# Splitting of the $m=\pm3$ levels of a low-barrier internal rotor

A methyl group that turns freely against the rest of a molecule has the energy levels $Fm^2$ when the molecule as a whole has no angular momentum about the axis of the group. Here $m$ is the angular momentum of the group in units of $\hbar$, and $F$ is fixed by moments of inertia. The states $+m$ and $-m$ describe opposite senses of rotation and, under this condition, have the same energy. This tutorial derives how a weak barrier separates the pair $m=\pm3$ and how rotation of the whole molecule competes with the barrier. It then evaluates the results for a model of CH₃BF₂.

## 1. Premises

1. The molecule consists of two rigid parts. The **top** is three hydrogen atoms spaced by $2\pi/3$ around an axis $z$. The **frame** is everything else. Other vibrations, centrifugal distortion and nuclear spin are left out.
2. The axes $x,y,z$ are fixed in the frame, pass through the centre of mass and are principal axes of the whole molecule.
3. The plane $xz$ is a mirror plane of the frame. The torsion angle $\gamma$ measures the rotation of the top relative to the frame, in the right-handed sense about $z$. At $\gamma=0$ one C–H bond lies in the mirror plane.
4. The potential energy depends on $\gamma$ alone, and its Fourier series is cut off after the sixfold term.
5. The barrier is low, in the sense of the inequalities (8) below.

Turning the top by $2\pi/3$ exchanges identical atoms, so the potential has the period $2\pi/3$. The mirror plane makes it even in $\gamma$. Its Fourier series therefore consists of the functions $\cos 3n\gamma$, and premise 4 leaves

$$V(\gamma)=\frac{V_3}{2}(1-\cos3\gamma)+\frac{V_6}{2}(1-\cos6\gamma).\tag{1}$$

Each coefficient may have either sign, and its magnitude is the barrier height when it acts alone.

In the model of CH₃BF₂, $z$ is the C–B bond, and the CBF₂ frame is planar with its fluorine atoms placed symmetrically about $z$. Turning this frame by $\pi$ exchanges the fluorine atoms, so $V(\gamma+\pi)=V(\gamma)$. Since $\cos3(\gamma+\pi)=-\cos3\gamma$, this requires $V_3=0$. We keep both terms so that the derivation also covers frames without this twofold axis.

The constant $(V_3+V_6)/2$ shifts all levels equally. We subtract it and work with

$$U(\gamma)=-\frac{V_3}{2}\cos3\gamma-\frac{V_6}{2}\cos6\gamma .$$

## 2. The Hamiltonian

For three angles spaced by $2\pi/3$, the sums of the cosines, of the sines and of their products vanish, while the sums of $\cos^2$ and of $\sin^2$ both equal $3/2$. The centre of mass and the principal moments $I_x,I_y,I_z$ of the molecule are therefore independent of $\gamma$. For the same reason, turning the top produces angular momentum along $z$ and none along $x$ or $y$.

Let $I_t$ be the moment of the top about $z$, and $I_f=I_z-I_t$ that of the frame. If the frame has the angular velocity $(\omega_x,\omega_y,\omega_z)$, the top turns about $z$ at the rate $\omega_z+\dot\gamma$. The kinetic energy is

$$T=\tfrac12I_x\omega_x^2+\tfrac12I_y\omega_y^2+\tfrac12I_f\omega_z^2+\tfrac12I_t(\omega_z+\dot\gamma)^2 .$$

The momenta follow by differentiation. In units of $\hbar$ they are defined by

$$\hbar p=\frac{\partial T}{\partial\dot\gamma}=I_t(\omega_z+\dot\gamma),\qquad \hbar J_z=\frac{\partial T}{\partial\omega_z}=I_f\omega_z+\hbar p,$$

together with $\hbar J_x=I_x\omega_x$ and $\hbar J_y=I_y\omega_y$. Thus $p$ is the angular momentum of the top about $z$, $J_z$ is that of the whole molecule, and the frame carries the difference $J_z-p$. Replacing the velocities by the momenta gives

$$T=B_xJ_x^2+B_yJ_y^2+\frac{\hbar^2(J_z-p)^2}{2I_f}+\frac{\hbar^2p^2}{2I_t},$$

with $B_x=\hbar^2/2I_x$ and $B_y=\hbar^2/2I_y$. To collect the terms we define

$$F=\frac{\hbar^2}{2}\left(\frac1{I_t}+\frac1{I_f}\right),\qquad \rho=\frac{I_t}{I_z},\qquad\text{so that}\quad F\rho=\frac{\hbar^2}{2I_f}.\tag{2}$$

Expanding the square and adding the potential gives the Hamiltonian

$$H=Fp^2-2F\rho\,pJ_z+U(\gamma)+F\rho J_z^2+B_xJ_x^2+B_yJ_y^2 .\tag{3}$$

The cross term $-2F\rho\,pJ_z$ is the **Coriolis coupling** between internal and overall rotation. It comes from the kinetic energy of the frame: at a given total $J_z$, the frame's angular momentum depends on which way the top turns.

In quantum mechanics $p=-i\,\partial/\partial\gamma$, and the wave function has the period $2\pi$ in $\gamma$ at fixed orientation of the frame. The operator $p$ commutes with $J_x,J_y,J_z$, because these act on the orientation angles. The total angular momentum squared has the eigenvalues $J(J+1)$, and $J_z$ has the eigenvalues $K=-J,\dots,J$.

The last two terms of (3) can be rearranged as

$$\tfrac12(B_x+B_y)\left[J(J+1)-J_z^2\right]+\tfrac12(B_x-B_y)\left(J_x^2-J_y^2\right).\tag{4}$$

The operator $J_x^2-J_y^2$ changes $K$ by $\pm2$ and has no diagonal elements. It drops out if $B_x=B_y$. It also drops out for $J=0$ and for $J=1$, $K=0$, since these states have no partner at $K\pm2$. In these cases $K$ is a good quantum number, the purely rotational terms add a constant for given $J$ and $K$, and the torsional problem is

$$H_K=Fp^2-2F\rho K\,p+U(\gamma).\tag{5}$$

Sections 3 to 6 solve (5). Section 7 restores the term in $B_x-B_y$ for $J=1$, $K=\pm1$.

## 3. Free-rotor states and their couplings

Without the barrier, the eigenfunctions of (5) are the running waves $|m\rangle=e^{im\gamma}/\sqrt{2\pi}$. Periodicity makes $m$ an integer. With the abbreviation $\xi=\rho K$, their energies are

$$\varepsilon_m=Fm^2-2F\rho mK=F(m^2-2\xi m).\tag{6}$$

Since $\cos n\gamma=(e^{in\gamma}+e^{-in\gamma})/2$, multiplying $|m\rangle$ by $\cos n\gamma$ gives $(|m+n\rangle+|m-n\rangle)/2$. The nonzero matrix elements of the barrier are therefore

$$\langle m\pm3|U|m\rangle=-v,\qquad\langle m\pm6|U|m\rangle=-w,\qquad v=\frac{V_3}{4},\quad w=\frac{V_6}{4}.\tag{7}$$

The barrier changes $m$ by multiples of 3. The states thus fall into three classes that do not mix, with $m$ equal to $0$, $+1$ or $-1$ modulo 3.

At $K=0$ the reflection $\gamma\to-\gamma$ leaves (5) unchanged and turns $m$ into $-m$. It maps class $+1$ onto class $-1$, so these two classes have identical spectra. The pairs $m=\pm1$ and $m=\pm2$ consequently stay degenerate at any barrier height. The pair $m=\pm3$ is the lowest whose members belong to the same class, and so it is the lowest that the barrier can split.

Going from $m=+3$ to $m=-3$ requires a change of 6. By (7), the sixfold term does this in one step. The threefold term needs two steps, $+3\to0\to-3$.

Within this class and for $|\xi|\le1$, the level nearest to the pair is $m=0$, at a distance $(9-6|\xi|)F$. Premise 5 means

$$|\xi|\le1,\qquad |v|,\,|w|\ll(9-6|\xi|)F .\tag{8}$$

We use the standard result of quasi-degenerate (Van Vleck) perturbation theory. Let a group of states $a,b,\dots$ be separated from all states $n$ coupled to it by gaps that are large compared with the couplings. Through second order, the energies of the group are the eigenvalues of the matrix

$$H^{\rm eff}_{ab}=\varepsilon_a\delta_{ab}+U_{ab}+\frac12\sum_nU_{an}U_{nb}\left(\frac1{\varepsilon_a-\varepsilon_n}+\frac1{\varepsilon_b-\varepsilon_n}\right).\tag{9}$$

For a group of one state, (9) reduces to the first-order shift $U_{aa}$ plus the second-order shift $\sum_n|U_{an}|^2/(\varepsilon_a-\varepsilon_n)$.

## 4. The sixfold barrier at $K=0$

At $K=0$ the reflection symmetry prevents even and odd functions of $\gamma$ from mixing. We therefore use the normalised standing waves

$$c_0=\frac1{\sqrt{2\pi}},\qquad c_m=\frac{\cos m\gamma}{\sqrt\pi},\qquad s_m=\frac{\sin m\gamma}{\sqrt\pi}\qquad(m=3,6,9,\dots).$$

Both $c_m$ and $s_m$ have the free-rotor energy $Fm^2$. Within the even set, and within the odd set, no two levels coincide, so the one-state form of (9) applies. Let $E_c$ and $E_s$ be the levels that grow out of $c_3$ and $s_3$, and define the signed splitting

$$\Delta=E_c-E_s .$$

Set $V_3=0$. The product formulas

$$\cos6\gamma\cos3\gamma=\tfrac12(\cos9\gamma+\cos3\gamma),\qquad\cos6\gamma\sin3\gamma=\tfrac12(\sin9\gamma-\sin3\gamma)$$

give the action of the barrier on the two states:

$$Uc_3=-w\,c_3-w\,c_9,\qquad Us_3=+w\,s_3-w\,s_9 .$$

The first-order shifts are the coefficients of the original states, $-w$ for $c_3$ and $+w$ for $s_3$. Hence

$$E_c=9F-\frac{V_6}{4},\qquad E_s=9F+\frac{V_6}{4},\qquad\Delta=-\frac{V_6}{2}.\tag{10}$$

**A sixfold barrier splits the pair in first order by $|V_6|/2$, independently of $F$.**

The sign can be read from the probability densities, $c_3^2=(1+\cos6\gamma)/2\pi$ and $s_3^2=(1-\cos6\gamma)/2\pi$. For $V_6>0$ the first peaks at the six minima of the potential and the second at the six maxima, so the even state lies lower. For $V_6<0$ the order is reversed.

To find the correction to (10), expand the eigenfunction with amplitudes $a_3,a_9,a_{15},\dots$ in either set. With the upper sign for the even set, the first two rows of the eigenvalue equation are

$$(E-9F\pm w)\,a_3=-w\,a_9,\qquad(E-81F)\,a_9=-w\,(a_3+a_{15}).$$

The amplitude $a_{15}$ is smaller than $a_9$ by a factor of order $w/F$. The second row, with $E$ taken from (10), then gives $a_9=wa_3/[72F\pm w+O(w^2/F)]$. Inserting this in the first row yields

$$E_{c,s}=9F\mp w-\frac{w^2}{72F\pm w}+O\!\left(\frac{w^4}{F^3}\right).$$

Expanding the fraction gives a second-order shift $-w^2/72F$, common to both levels, and a third-order shift $\pm w^3/(72F)^2$. Through third order the splitting is therefore

$$\Delta=-\frac{V_6}{2}\left[1-\left(\frac{V_6}{288F}\right)^2\right].\tag{11}$$

## 5. The threefold barrier at $K=0$

Now set $V_6=0$. The product formulas $\cos^23\gamma=(1+\cos6\gamma)/2$ and $\cos3\gamma\sin3\gamma=(\sin6\gamma)/2$ give

$$Uc_3=-\sqrt2\,v\,c_0-v\,c_6,\qquad Us_3=-v\,s_6 .$$

The factor $\sqrt2$ arises because $c_0$ has a different normalisation from $c_3$. Neither expression contains the original state, so both first-order shifts vanish.

In second order each coupled state contributes its squared matrix element divided by the energy difference. The even state is pushed up by $c_0$, which lies $9F$ below it, and down by $c_6$, which lies $27F$ above it. The odd state is pushed down by $s_6$ and has no partner at $m=0$, because a constant function is even. Thus

$$E_c=9F+\frac{2v^2}{9F}-\frac{v^2}{27F}=9F+\frac{5V_3^2}{432F},$$

$$E_s=9F-\frac{v^2}{27F}=9F-\frac{V_3^2}{432F}.$$

The contributions of $c_6$ and $s_6$ cancel in the difference, and that of $c_0$ remains:

$$\Delta=\frac{2v^2}{9F}=\frac{V_3^2}{72F}.\tag{12}$$

**A threefold barrier splits the pair in second order, through $m=0$, by $V_3^2/72F$.** The even state lies higher for either sign of $V_3$. For barriers of equal height $V$, the ratio of the threefold to the sixfold splitting is $V/36F$.

When both terms are present, a second-order cross term proportional to $V_3V_6$ has to be considered. The substitution $\gamma\to\gamma+\pi/3$ reverses $\cos3\gamma$, leaves $\cos6\gamma$ unchanged, and multiplies each of our standing waves by $+1$ or $-1$. It cannot alter the eigenvalues of either set, so $E_c$ and $E_s$ are even functions of $V_3$. The cross term is therefore absent, and through second order

$$\boxed{\Delta=-\frac{V_6}{2}+\frac{V_3^2}{72F}}\tag{13}$$

The two contributions add in magnitude for $V_6<0$. They oppose each other for $V_6>0$ and cancel, to this order, at $V_6=V_3^2/36F$.

## 6. Competition with the Coriolis coupling

### The two-state matrix

For $K\ne0$, the term $-2F\rho Kp$ changes sign under $\gamma\to-\gamma$ and mixes the even and odd sets. We return to the running waves, whose energies (6) are

$$\varepsilon_{\pm3}=9F\mp6F\rho K .$$

The pair is already separated by $12F\rho|K|$ without any barrier. This separation may be smaller or larger than the coupling, so we treat $|{+3}\rangle$ and $|{-3}\rangle$ together as the group in (9).

The state $m=+3$ couples to three states outside the group: to $m=0$ and $m=6$ through $v$, and to $m=9$ through $w$. The energy differences are

$$\varepsilon_3-\varepsilon_0=F(9-6\xi),\quad\varepsilon_3-\varepsilon_6=-F(27-6\xi),\quad\varepsilon_3-\varepsilon_9=-F(72-12\xi).$$

Its diagonal element in (9) is therefore

$$D_+=9F-6F\xi+\frac{v^2}{F}\left(\frac1{9-6\xi}-\frac1{27-6\xi}\right)-\frac{w^2}{F(72-12\xi)} .$$

The element $D_-$ for $m=-3$ follows by replacing $\xi$ with $-\xi$. Subtracting the fractions in pairs gives the diagonal separation

$$G=D_--D_+=12F\xi\,(1+\lambda),$$

$$\lambda=-\frac{v^2}{F^2}\left(\frac1{81-36\xi^2}-\frac1{729-36\xi^2}\right)+\frac{w^2}{72F^2(36-\xi^2)} .\tag{14}$$

Each term of $\lambda$ is of second order in the ratio of a coupling to a gap, so (8) implies $|\lambda|\ll1$.

The off-diagonal element contains the direct step $-w$ and the path through $m=0$, which is the one outside state coupled to both members of the pair:

$$g=-w+\frac{v^2}{2F}\left(\frac1{9-6\xi}+\frac1{9+6\xi}\right)=-\frac{V_6}{4}+\frac{V_3^2}{16F(9-4\xi^2)} .\tag{15}$$

In the basis $|{+3}\rangle,|{-3}\rangle$, the effective Hamiltonian is the mean energy $(D_++D_-)/2$ plus the matrix

$$M=\begin{pmatrix}-G/2&g\\g&G/2\end{pmatrix}.$$

Its square is $G^2/4+g^2$ times the unit matrix, and its trace is zero. Its eigenvalues are therefore $\pm S_K/2$, where the level separation is

$$S_K=\sqrt{G^2+4g^2}.\tag{16}$$

At $K=0$ we have $G=0$ and $2g=\Delta$, which reproduces (13). For $K\neq0$, dropping $\lambda$ against 1 and $4\xi^2$ against 9 gives

$$\boxed{S_K\approx\sqrt{(12F\rho K)^2+\Delta^2}}\tag{17}$$

The second of these steps requires $|\xi|\ll1$ if $V_3\ne0$. It is not needed for a pure sixfold barrier.

### What is quenched

By (17), the separation of the two levels grows with $|K|$, while the part of it due to the barrier shrinks. Define the ratio of the two competing energies,

$$u=\frac{12F\rho|K|}{|\Delta|}=\frac{|K|}{K_c},\qquad K_c=\frac{|\Delta|}{12F\rho}.$$

The excess of (17) over the free-rotor separation is

$$S_K-12F\rho|K|=|\Delta|\left(\sqrt{1+u^2}-u\right)=\frac{|\Delta|}{\sqrt{1+u^2}+u}.\tag{18}$$

It equals $|\Delta|$ at $K=0$ and falls as $|\Delta|/2u$ for $u\gg1$. This is the **quenching** of the barrier splitting. It is strong when $|K|\gg K_c$ and partial when $|K|$ is comparable to $K_c$.

The plot below shows the separation (17), the free-rotor separation $12F\rho|K|$ and their difference, the barrier part (18), in units of $|\Delta|$ and with $u$ treated as continuous. Beyond the crossover at $u=1$, the separation approaches the free-rotor line and the barrier part dies away. The points come from numerical diagonalisation of (5) at $K=0,1,2,3$ for the CH₃BF₂ model of Section 8, which has an assumed sixfold barrier $V_6=$ 150 GHz and $K_c=$ 0.596.

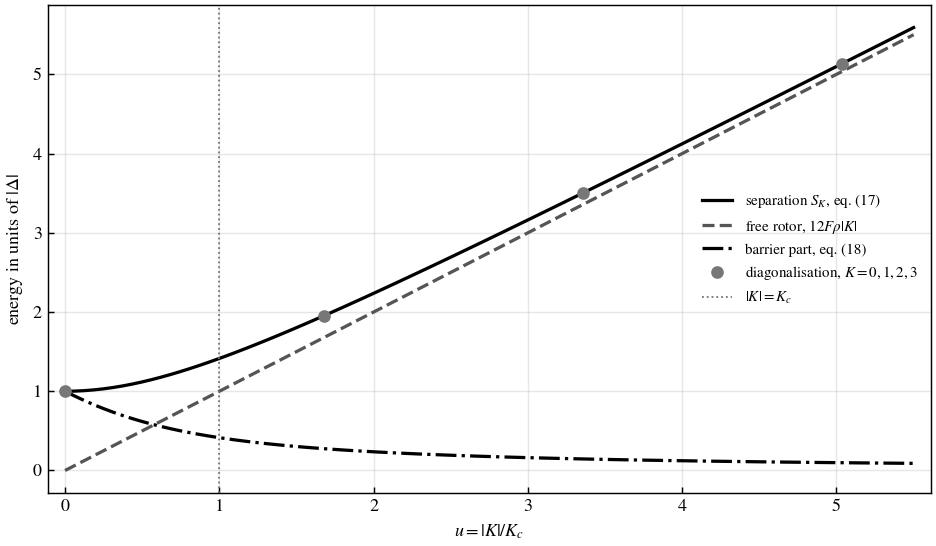

For a sixfold barrier, the large-$u$ limit of (18) is $V_6^2/(96F\rho|K|)$, so the first-order effect has become a second-order one. The dropped term $\lambda$ adds $12F|\xi|\lambda$, which by (14) is a fraction $\xi^2/(36-\xi^2)$ of this limit, at most $1/35$ under (8).

For a threefold barrier, the large-$u$ limit of (18) is of fourth order in $V_3$, while $\lambda$ is of second order and has to be kept. For $|\xi|\ll1$, equation (14) gives $\lambda=-\tfrac12(V_3/27F)^2$. Expanding (16) for $|G|\gg|g|$ then yields

$$S_K-12F|\xi|\approx-\frac{16}{27}|\xi|\,\Delta+\frac{\Delta^2}{24F|\xi|}.\tag{19}$$

Both terms are small compared with $\Delta$ when $|\xi|\ll1$ and $u\gg1$. The threefold splitting is thus quenched as well, and the remaining contribution of the barrier can have either sign.

### Reversal of the sense of rotation

The same matrix determines how a top prepared in $m=+3$ evolves. Because $M^2$ is $(S_K/2)^2$ times the unit matrix, the exponential series for the evolution over a time $t$ sums to

$$e^{-iMt/\hbar}=\cos\frac{S_Kt}{2\hbar}-i\,\frac{2M}{S_K}\sin\frac{S_Kt}{2\hbar}.$$

The squared magnitude of the off-diagonal element is the probability of finding $m=-3$:

$$P(t)=P_{\max}\sin^2\frac{S_Kt}{2\hbar},\qquad P_{\max}=\frac{4g^2}{S_K^2}\approx\frac1{1+u^2}.\tag{20}$$

At $K=0$, within this two-state description, the top reverses completely after the time $h/2|\Delta|$. For $u\gg1$, in the approximation (17), the maximum reversal probability is about $1/u^2$, and the eigenstates approach the running waves $|{\pm3}\rangle$.

## 7. An asymmetric frame at $J=1$

If $B_x\ne B_y$, the last term of (4) couples $K=+1$ to $K=-1$ without changing $m$. For $J=1$ we choose the phases so that $J_x^2-J_y^2$ has the matrix element $+1$ between these states. The coupling is then $b=(B_x-B_y)/2$.

Take $V_3=0$ and drop the second-order shifts caused by $m=\pm9$. Label the states $|m,K\rangle$ and define

$$d=6F\rho,\qquad E_1=9F+F\rho+\tfrac12(B_x+B_y).$$

By (3) and (4), the states $|3,1\rangle$ and $|{-3},{-1}\rangle$ have the diagonal energy $E_1-d$. The states $|{-3},1\rangle$ and $|3,{-1}\rangle$ have $E_1+d$. The barrier reverses $m$ with the element $-w$, and the asymmetry reverses $K$ with the element $b$.

Reversing $m$ and $K$ together leaves all these elements unchanged. We therefore form, for $\eta=\pm1$, the combinations

$$\frac{|3,1\rangle+\eta\,|{-3},{-1}\rangle}{\sqrt2},\qquad\frac{|{-3},1\rangle+\eta\,|3,{-1}\rangle}{\sqrt2}.$$

Combinations with different $\eta$ do not mix. The two with the same $\eta$ have the diagonal energies $E_1\mp d$ and are coupled by $-w+\eta b$. Each block has the form of $M$, so the four levels are

$$E=E_1\pm R_\eta,\qquad R_\eta=\sqrt{d^2+(w-\eta b)^2}.\tag{21}$$

They form two doublets, each with the splitting

$$\delta=|R_{-1}-R_{+1}|=\frac{4|wb|}{R_{-1}+R_{+1}}.\tag{22}$$

For $b=0$ the doublets close, and their separation is (17) with $|K|=1$. For $|w|,|b|\ll d$, equation (22) becomes $\delta\approx|V_6(B_x-B_y)|/24F\rho$. An asymmetric frame therefore retains a splitting linear in $V_6$ at $|K|=1$, reduced from $|V_6|/2$ by the factor $|b|/d$.

## 8. Numerical illustration: a model of CH₃BF₂

The geometry and barrier below are assumed round parameters, so the results belong to the model. Energies are quoted as frequencies $E/h$.

| Assumed parameter | Value |
|---|---|
| C–H length $r_{\rm CH}$ | 1.1 Å |
| C–B length $r_{\rm CB}$ | 1.6 Å |
| B–F length $r_{\rm BF}$ | 1.3 Å |
| H–C–B angle $\beta$ | 110° |
| F–B–F angle $\varphi$ | 120° |
| Sixfold barrier $V_6$ | 150 GHz |

The given masses are $M_{\rm H}=$ 1.008 amu, $M_{\rm C}=$ 12 amu, $M_{\rm B}=$ 11.009 amu and $M_{\rm F}=$ 18.998 amu.

**Constants.** The moments about the C–B axis are

$$I_t=3M_{\rm H}(r_{\rm CH}\sin\beta)^2,\qquad I_f=2M_{\rm F}\left(r_{\rm BF}\sin\frac\varphi2\right)^2 .$$

They come to $I_t=$ 3.231 amu Å² and $I_f=$ 48.16 amu Å². Equation (2) gives $F=$ 166.9 GHz, $\rho=$ 0.0629 and $F\rho=$ 10.49 GHz.

Measured from the boron atom, the axial positions are $z_{\rm C}=r_{\rm CB}$, $z_{\rm H}=r_{\rm CB}-r_{\rm CH}\cos\beta$ and $z_{\rm F}=-r_{\rm BF}\cos(\varphi/2)$. With sums over all seven atoms and the fluorine atoms in the $xz$ plane,

$$I_x=\sum_iM_iz_i^2-\frac{\left(\sum_iM_iz_i\right)^2}{\sum_iM_i}+\frac{I_t}{2},\qquad I_y=I_x+I_f .$$

These give $B_x=$ 8.40 GHz and $B_y=$ 4.66 GHz. For $|K|\le3$, $|\xi|$ is at most 0.189 and the ratio $w/[(9-6|\xi|)F]$ is at most 0.029, so (8) is satisfied.

**Splitting at $K=0$.** The free pair lies at $9F=$ 1502 GHz. Equation (10) splits it by 75.0 GHz, with the even state lower, and the reversal time is 6.67 ps. Equation (11) reduces the splitting by the fraction 9.74 × 10⁻⁶. Numerical diagonalisation of the matrix given by (6) and (7), in the basis $m=0,\pm3,\dots,\pm21$, gives the fraction 9.74 × 10⁻⁶.

**Quenching.** The crossover lies at $K_c=$ 0.596. The table lists the separations for the operator (5), which excludes the asymmetry coupling. Its energies are in GHz.

| $K$ | $12F\rho K$ | $S_K$ from (17) | $S_K$ by diagonalisation | Barrier part (18) | $P_{\max}$ |
|---|---|---|---|---|---|
| 0 | 0 | 75.000 | 74.999 | 75.00 | 1 |
| 1 | 125.925 | 146.568 | 146.570 | 20.64 | 0.262 |
| 2 | 251.850 | 262.781 | 262.785 | 10.93 | 0.0815 |
| 3 | 377.776 | 385.149 | 385.156 | 7.37 | 0.0379 |

At $K=1$ the quenching is partial: the barrier part retains 28% of its $K=0$ value. At $K=3$ it retains 9.8%.

**Asymmetry.** The $K=0$ row applies to $J=0$ and $J=1$ as it stands. For $J=1$, $K=\pm1$, the parameters are $d=$ 62.96 GHz, $w=$ 37.5 GHz and $b=$ 1.87 GHz. Equation (21) places the four levels at $E_1\pm$ 72.35 GHz and $E_1\pm$ 74.26 GHz. The doublet splitting (22) is 1.909 GHz, and diagonalisation with both values of $K$ in the same $m$ basis gives 1.909 GHz for the lower doublet.

**The effect of the barrier's symmetry.** Take a comparison rotor with the same $F$ and $\rho$, with $V_6=0$ and with an assumed threefold barrier $V_3=$ 150 GHz. Equation (12) gives a $K=0$ splitting of 1.872 GHz, and diagonalisation gives 1.870 GHz. At $K=1$, where $u=$ 67.3, equations (14) to (16) give a barrier part of −0.056 GHz, and diagonalisation gives −0.056 GHz. The sign is negative because the first term of (19) outweighs the second. At equal barrier height, the first-order $K=0$ splitting of the CH₃BF₂ model is 40.1 times the second-order splitting of the threefold rotor.